# Width and length scaling of localised hot-carrier damage

## Model and conventions

An nMOS transistor has gate length $L$ and channel width $W$. Its ageing is measured by the threshold shift $\Delta V$, read at small drain voltage and counted positive when the threshold rises. Over a population of identically drawn, identically stressed transistors, $\Delta V$ has mean $\mu$, standard deviation $\sigma$ and relative spread $r=\sigma/\mu$. Angle brackets denote population averages. Four premises define the model.

1. **Strip.** Hot carriers create defects in a strip at the drain end of the channel. The strip spans the full width $W$ and has length $\ell\le L$. The rest of the channel is undamaged.
2. **Equal damage.** The strip length $\ell$ and the mean areal defect density $N$ inside the strip are the same for all devices compared. Geometries are thus compared at equal local damage, whatever bias and time produce it.
3. **Independent creation.** The strip contains a large number of precursor sites. Each turns into a defect independently of the others, with the same small probability.
4. **Additive exponential steps.** Each defect adds a step $v\ge0$ to $\Delta V$. The steps are independent of one another and of the number of defects, and they are exponentially distributed with mean $\eta=h_0/(WL)$. The constant $h_0$, a voltage times an area, does not depend on $W$ or $L$.

## Problem 1. The size of one step

Treat the channel as a uniform sheet of conductance $g=b(V_G-V_T)$ per square, where $V_G$ is the gate voltage, $V_T$ the threshold and $b$ a constant. The gate capacitance per area is $C$. One defect places a charge $-q$, with $q$ the elementary charge, on an interface patch of area $A$ and leaves $b$ unchanged. Find the apparent threshold shift to first order in the change of $g$.

**Solution.** The charge raises the local threshold in the patch by $\delta=q/(CA)$, so the sheet conductance there falls by $b\delta$. At a small drain voltage $V_D$, the device conductance $G$ follows from the dissipated power:

$$G V_D^2=\int g\,|\nabla\phi|^2\,dA ,$$

where $\phi$ is the channel potential and the integral covers the channel. By Dirichlet's principle, with fixed contact potentials and insulating side edges, the actual potential minimises this integral. The change of $\phi$ therefore drops out at first order, and we may insert the undisturbed field $V_D/L$:

$$\delta G=-\frac{b\,\delta\,A}{L^2}=-\frac{bq}{CL^2}.$$

The undamaged device has $G=b(W/L)(V_G-V_T)$, so a uniform threshold shift $v$ would change its conductance by $-b(W/L)v$. Equating the two changes gives

$$v=\frac{q}{CWL}.$$

The area and the position of the patch have cancelled. A defect in the drain-side strip is therefore diluted over the whole gate area $WL$, which is the geometry dependence adopted in premise 4. For numerical work we set $h_0=q/C$, so that this value is the mean step. The exponential scatter about the mean remains a premise.

## Problem 2. The number of defects

Find the distribution of the number $n$ of defects in one transistor, and the fraction of transistors that have none.

**Solution.** The strip has area $W\ell$, so the mean count is

$$\lambda=NW\ell .$$

With $M$ precursor sites, each is converted with probability $\lambda/M$. One site contributes the factor $1+\lambda(z-1)/M$ to the generating function $\langle z^n\rangle$, and independent sites multiply. In the limit of many sites required by premise 3,

$$\langle z^n\rangle=\lim_{M\to\infty}\left[1+\frac{\lambda(z-1)}{M}\right]^M=e^{\lambda(z-1)} .$$

The coefficient of $z^n$ is the Poisson probability

$$p_n=e^{-\lambda}\frac{\lambda^n}{n!},$$

whose mean and variance both equal $\lambda$. A fraction $p_0=e^{-\lambda}$ of the population has no defect and hence no shift.

Two different areas have now appeared. The count is set by the strip area $W\ell$, which does not contain $L$. The step is set by the gate area $WL$, which does.

## Problem 3. Adding a random number of random steps

The shift is $\Delta V=v_1+\dots+v_n$. Find its mean, variance, relative spread and skewness in terms of $\lambda$ and $\eta$.

**Solution.** One step has the density $e^{-v/\eta}/\eta$. For $s<1/\eta$ its moment generating function is

$$\langle e^{sv}\rangle=\int_0^\infty e^{sv}\,\frac{e^{-v/\eta}}{\eta}\,dv=\frac{1}{1-\eta s}.$$

For a given count $n$, independent steps give the $n$-th power of this function. Averaging over $n$ then amounts to putting $z=1/(1-\eta s)$ into the generating function of Problem 2. The logarithm of the result is the cumulant generating function

$$K(s)=\ln\langle e^{s\Delta V}\rangle=\frac{\lambda\eta s}{1-\eta s}=\lambda\sum_{k=1}^{\infty}(\eta s)^k. \tag{1}$$

The $k$-th cumulant is the $k$-th derivative at $s=0$, which is $k!\,\lambda\eta^k$. The first two cumulants are the mean and the variance, so

$$\mu=\lambda\eta,\qquad \sigma^2=2\lambda\eta^2,\qquad r=\sqrt{\frac{2}{\lambda}}. \tag{2}$$

The step size has cancelled from $r$, which is fixed by the mean count alone.

The law of total variance shows where the factor 2 comes from. The fluctuating count contributes $\eta^2\,\mathrm{Var}(n)=\lambda\eta^2$. The scatter of the steps, each of variance $\eta^2$, contributes $\langle n\rangle\eta^2=\lambda\eta^2$. Each source thus supplies half of the variance.

The skewness is the third cumulant divided by $\sigma^3$:

$$\frac{6\lambda\eta^3}{(2\lambda\eta^2)^{3/2}}=\frac{3}{\sqrt{2\lambda}}=\frac32\,r .$$

It is positive and proportional to $r$, so a population with a large relative spread is also strongly skewed towards large shifts.

## Problem 4. The scaling with width and length

(a) Express $\mu$, $\sigma$ and $r$ through $W$ and $L$. (b) Compare them with damage of the same density that covers the whole channel. (c) Find which model parameters can be recovered from $\mu$ and $\sigma$.

**Solution.** (a) Insert $\lambda=NW\ell$ and $\eta=h_0/(WL)$ into Eq. (2):

$$\boxed{\;\mu=\frac{N\ell h_0}{L},\qquad \sigma=\frac{h_0}{L}\sqrt{\frac{2N\ell}{W}},\qquad r=\sqrt{\frac{2}{NW\ell}}\;} \tag{3}$$

Under premises 1 to 4, and hence for $L\ge\ell$, **the mean shift scales as $1/L$ and is independent of $W$, while the relative spread scales as $1/\sqrt W$ and is independent of $L$.**

Doubling the width doubles the count and halves each step. The mean stays put, and the finer subdivision reduces the relative spread by a factor $\sqrt2$. Doubling the length leaves the count unchanged and halves each step, so $\mu$ and $\sigma$ fall together.

The length scaling extends to the whole distribution. By Eq. (1), the scaled shift $Y=\Delta V/\eta$ has the cumulant generating function $\lambda\theta/(1-\theta)$, with $\theta=\eta s$. This contains no $L$. At fixed width, every percentile of $\Delta V$ is therefore proportional to $\eta$ and scales as $1/L$.

(b) For damage over the whole channel, replace $\ell$ by $L$ in Eq. (3). The geometry dependences are then as follows.

| Quantity | Strip of fixed length | Whole channel |
|---|---|---|
| Mean count $\lambda$ | $\propto W$ | $\propto WL$ |
| Mean step $\eta$ | $\propto 1/(WL)$ | $\propto 1/(WL)$ |
| Mean shift $\mu$ | $\propto 1/L$ | constant |
| Standard deviation $\sigma$ | $\propto 1/(L\sqrt W)$ | $\propto 1/\sqrt{WL}$ |
| Relative spread $r$ | $\propto 1/\sqrt W$ | $\propto 1/\sqrt{WL}$ |

The two columns have the same width dependence, so a width series cannot tell them apart. A length series at equal damage can. For the strip, gate area is not a sufficient scaling variable: two devices with equal $WL$ but different $W$ have equal steps and different counts.

(c) Solving Eq. (2) gives $\eta=\sigma^2/(2\mu)$ and $\lambda=2\mu^2/\sigma^2$. It follows that

$$h_0=\frac{WL\,\sigma^2}{2\mu},\qquad N\ell=\frac{2\mu^2}{W\sigma^2}.$$

If the premises hold, both combinations take the same value for every geometry. The parameters $N$ and $\ell$ enter the distribution through their product, the mean number of defects per unit width, so the statistics of $\Delta V$ cannot separate them.

## Problem 5. The tail of the distribution

A transistor fails when its shift exceeds a limit $x>0$. (a) Find the failure probability $P$. (b) Find a closed-form upper bound on $P$ for $x>\mu$.

**Solution.** (a) Measure the limit in mean steps, $u=x/\eta$. For a given $n\ge1$, the scaled shift $Y$ is a sum of $n$ exponential variables of unit mean and has the gamma density $y^{n-1}e^{-y}/(n-1)!$. Weighting with the Poisson probabilities gives, for $y>0$,

$$f(y)=e^{-\lambda-y}\sum_{n=1}^{\infty}\frac{\lambda^n y^{n-1}}{n!\,(n-1)!}=e^{-\lambda-y}\sqrt{\frac{\lambda}{y}}\;I_1\!\left(2\sqrt{\lambda y}\right).$$

The last step uses the series of the modified Bessel function, $I_1(2w)=\sum_{k\ge0}w^{2k+1}/[k!\,(k+1)!]$. The density $f$ carries the total weight $1-e^{-\lambda}$, and the defect-free devices at $Y=0$ carry the rest. The failure probability is

$$P=\int_u^\infty e^{-\lambda-y}\sqrt{\frac{\lambda}{y}}\;I_1\!\left(2\sqrt{\lambda y}\right)dy. \tag{4}$$

(b) For $0<\theta<1$, the quantity $e^{\theta(Y-u)}$ is positive for every device and exceeds 1 for every failed device. Its average is therefore at least $P$, which is the Chernoff bound:

$$P\le\exp\!\left(\frac{\lambda\theta}{1-\theta}-\theta u\right).$$

The exponent is smallest where $\lambda/(1-\theta)^2=u$, that is, at $\theta=1-\sqrt{\lambda/u}$. This value lies in the allowed range because $x>\mu$ means $u>\lambda$. The exponent there is $2\sqrt{\lambda u}-\lambda-u$, so

$$P\le\exp\!\left[-\left(\sqrt u-\sqrt\lambda\right)^2\right]. \tag{5}$$

Both $u=xWL/h_0$ and $\lambda=NW\ell$ are proportional to $W$. The bound thus falls exponentially with width, although the mean shift does not change.

## Problem 6. From width to fin number

A model nMOS FinFET has $n_f$ identical fins in parallel. The gate covers both sidewalls and the top of each fin, and the three faces conduct and age alike. The fins age independently, with $N$ and $\ell$ independent of $n_f$.

The assumed model parameters are a fin height $H$ of 45 nm, a fin thickness $T$ of 10 nm, a capacitance $C$ of 0.03 F/m², a strip length $\ell$ of 5 nm and a density $N$ of 5 × 10¹¹ cm⁻² at the end of the intended service time. All numbers from here on are results of this model.

(a) Show that Eq. (3) applies with $W=n_fW_1$, where $W_1=2H+T$. (b) Evaluate it for several fin numbers at gate lengths of 20 nm and 40 nm.

**Solution.** (a) A single fin has the mean count $\lambda_1=NW_1\ell$ and the mean step $\eta_1=h_0/(W_1L)$. Let fin $j$ have the shift $\Delta V_j$. Parallel conductances add, so with all fins above threshold

$$G=\frac{bW_1}{L}\sum_{j=1}^{n_f}\left(V_G-V_T-\Delta V_j\right)=\frac{b\,n_fW_1}{L}\left(V_G-V_T-\frac{1}{n_f}\sum_{j=1}^{n_f}\Delta V_j\right).$$

The device shift is thus the average of the fin shifts. Cumulant generating functions of independent variables add, and dividing a variable by $n_f$ replaces $s$ by $s/n_f$. From Eq. (1),

$$K(s)=n_f\,\frac{\lambda_1\eta_1 s/n_f}{1-\eta_1 s/n_f}.$$

This is Eq. (1) again, with $\lambda=n_f\lambda_1$ and $\eta=\eta_1/n_f$. These are the count and the step of a single channel of width $n_fW_1$, so

$$\mu=\frac{N\ell h_0}{L},\qquad r=\sqrt{\frac{2}{n_f\lambda_1}}. \tag{6}$$

(b) The parameters give a width per fin $W_1$ of 100 nm, a step constant $h_0$ of 5.34 V nm² and a mean count $\lambda_1$ of 2.50 defects per fin.

| $n_f$ | $L$ (nm) | $\lambda$ | $\eta$ (mV) | $\mu$ (mV) | $\sigma$ (mV) | $r$ |
|---|---|---|---|---|---|---|
| 1 | 20 | 2.50 | 2.67 | 6.68 | 5.97 | 0.894 |
| 2 | 20 | 5 | 1.34 | 6.68 | 4.22 | 0.632 |
| 4 | 20 | 10 | 0.668 | 6.68 | 2.99 | 0.447 |
| 8 | 20 | 20 | 0.334 | 6.68 | 2.11 | 0.316 |
| 1 | 40 | 2.50 | 1.34 | 3.34 | 2.99 | 0.894 |
| 2 | 40 | 5 | 0.668 | 3.34 | 2.11 | 0.632 |
| 4 | 40 | 10 | 0.334 | 3.34 | 1.49 | 0.447 |

Going from one fin to four halves the relative spread at unchanged mean. Doubling the gate length halves the mean at unchanged relative spread. At either length, 8.21 % of the single-fin devices contain no defect.

## Problem 7. Choosing the fin number

At the end of service, at most a fraction $p$ = 1 × 10⁻⁶ of these FinFETs may have shifted by more than $x$ = 30 mV. (a) Find the smallest fin number that meets this target at a gate length of 20 nm. (b) Find the answer that a Gaussian with the same mean and variance would give. (c) Repeat (a) at 40 nm.

**Solution.** (a) For one fin the limit is $u_1=x/\eta_1$ = 11.2 mean steps. For $n_f$ fins, $u=n_fu_1$ and $\lambda=n_f\lambda_1$, so Eq. (5) becomes

$$P\le e^{-n_f\beta},\qquad \beta=\left(\sqrt{u_1}-\sqrt{\lambda_1}\right)^2 .$$

Here $\beta$ = 3.14. With $\Lambda=\ln(1/p)$ = 13.8, the target is met whenever $n_f\ge\Lambda/\beta$ = 4.41. Five or more fins are therefore sufficient. Smaller fin numbers are decided by integrating Eq. (4). The last column of the table holds the Gaussian value needed in part (b),

$$P_G=\frac12\,\mathrm{erfc}\!\left(\frac{x-\mu}{\sqrt2\,\sigma}\right).$$

| $n_f$ | $P$ from Eq. (4) | Bound $e^{-n_f\beta}$ | Gaussian $P_G$ |
|---|---|---|---|
| 1 | 0.00394 | 0.0435 | 4.69 × 10⁻⁵ |
| 2 | 1.32 × 10⁻⁴ | 0.00189 | 1.65 × 10⁻⁸ |
| 3 | 4.84 × 10⁻⁶ | 8.22 × 10⁻⁵ | 6.62 × 10⁻¹² |
| 4 | 1.85 × 10⁻⁷ | 3.58 × 10⁻⁶ | 2.80 × 10⁻¹⁵ |
| 5 | 7.28 × 10⁻⁹ | 1.56 × 10⁻⁷ | 1.22 × 10⁻¹⁸ |

One, two and three fins miss the target, and four fins meet it. The smallest admissible number is four, although every row has the same mean shift of 6.68 mV.

(b) The Gaussian lies below Eq. (4) in every row and would accept two fins. The model's failure probability for two fins is 132 times the target. The correct mean and variance, inserted into a Gaussian, thus lead to an undersized device.

The Gaussian falls further below Eq. (4) with every added fin, while the bound stays above Eq. (4) and runs nearly parallel to it. The figure shows the three probabilities on a logarithmic scale against $n_f$, treated as continuous, at $L$ = 20 nm, $x$ = 30 mV and $\lambda_1$ = 2.50. The Gaussian crosses the target $p$ between one and two fins, Eq. (4) between three and four, and the bound between four and five.

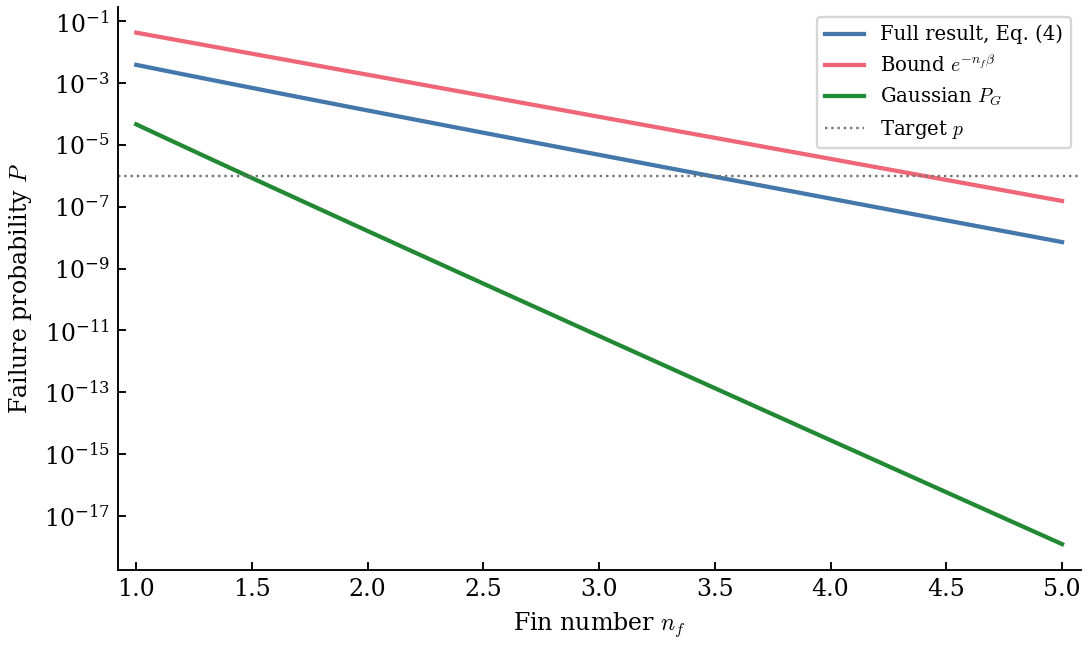

(c) Doubling the length doubles $u_1$ and leaves $\lambda_1$ unchanged. Equation (4) now gives 2.20 × 10⁻⁶ for one fin and 7.49 × 10⁻¹¹ for two, so two fins are the smallest admissible number.

The two solutions, four fins at 20 nm and two fins at 40 nm, have the same gate area and hence the same mean step. The longer device holds half as many defects on average, which gives it half the mean shift and the lower failure probability. Its ratio $W/L$ is a quarter of that of the shorter device, and by Problem 1 so is its conductance at equal $V_G-V_T$.

## Problem 8. Lifetime against fin number

Let the defects be permanent, and let their density grow at fixed $\ell$ as $N(t)=N(t_0)\,(t/t_0)^a$. Here $t_0$ is the service time of Problem 6, and the exponent $a$ has the assumed value 0.5. For the FinFET with a gate length of 20 nm, find the time $t_m$ at which the mean shift reaches $x$. Then find a time $t_g$ up to which Eq. (5) guarantees a failed fraction of at most $p$.

**Solution.** By Eq. (6) the mean is proportional to $N(t)$, so

$$t_m=t_0\left[\frac{xL}{N(t_0)\,\ell h_0}\right]^{1/a}.$$

This time is 20.2 $t_0$ for every fin number, and it scales as $L^{1/a}$.

Permanent defects with non-negative steps make the shift of each device non-decreasing. The fraction that has failed by time $t$ therefore equals $P$ evaluated at $\lambda(t)$. Since $\lambda=u$ at $t=t_m$, the count can be written as $\lambda(t)=u\,(t/t_m)^a$.

Equation (5) guarantees $P\le p$ as long as $\sqrt{\lambda(t)}\le\sqrt u-\sqrt\Lambda$. Solving for the time with $u=n_fu_1$ gives

$$t_g=t_m\left(1-\sqrt{\frac{\Lambda}{n_fu_1}}\right)^{2/a},\qquad n_fu_1>\Lambda .$$

A single fin has $u_1<\Lambda$, so the bound guarantees no time for it. For larger fin numbers the results are as follows.

| $n_f$ | $t_g/t_0$ | $t_g/t_m$ |
|---|---|---|
| 2 | 0.0439 | 0.00217 |
| 4 | 0.796 | 0.0394 |
| 5 | 1.30 | 0.0646 |
| 8 | 2.76 | 0.137 |

The time $t_g$ is a lower bound on the time at which the failed fraction reaches $p$. It first exceeds $t_0$ at five fins, in agreement with the sufficient condition of Problem 7. At equal damage, the gate length sets the mean shift and with it $t_m$. Adding fins leaves $t_m$ unchanged, narrows the relative spread as $1/\sqrt{n_f}$ and raises the guaranteed lifetime towards $t_m$.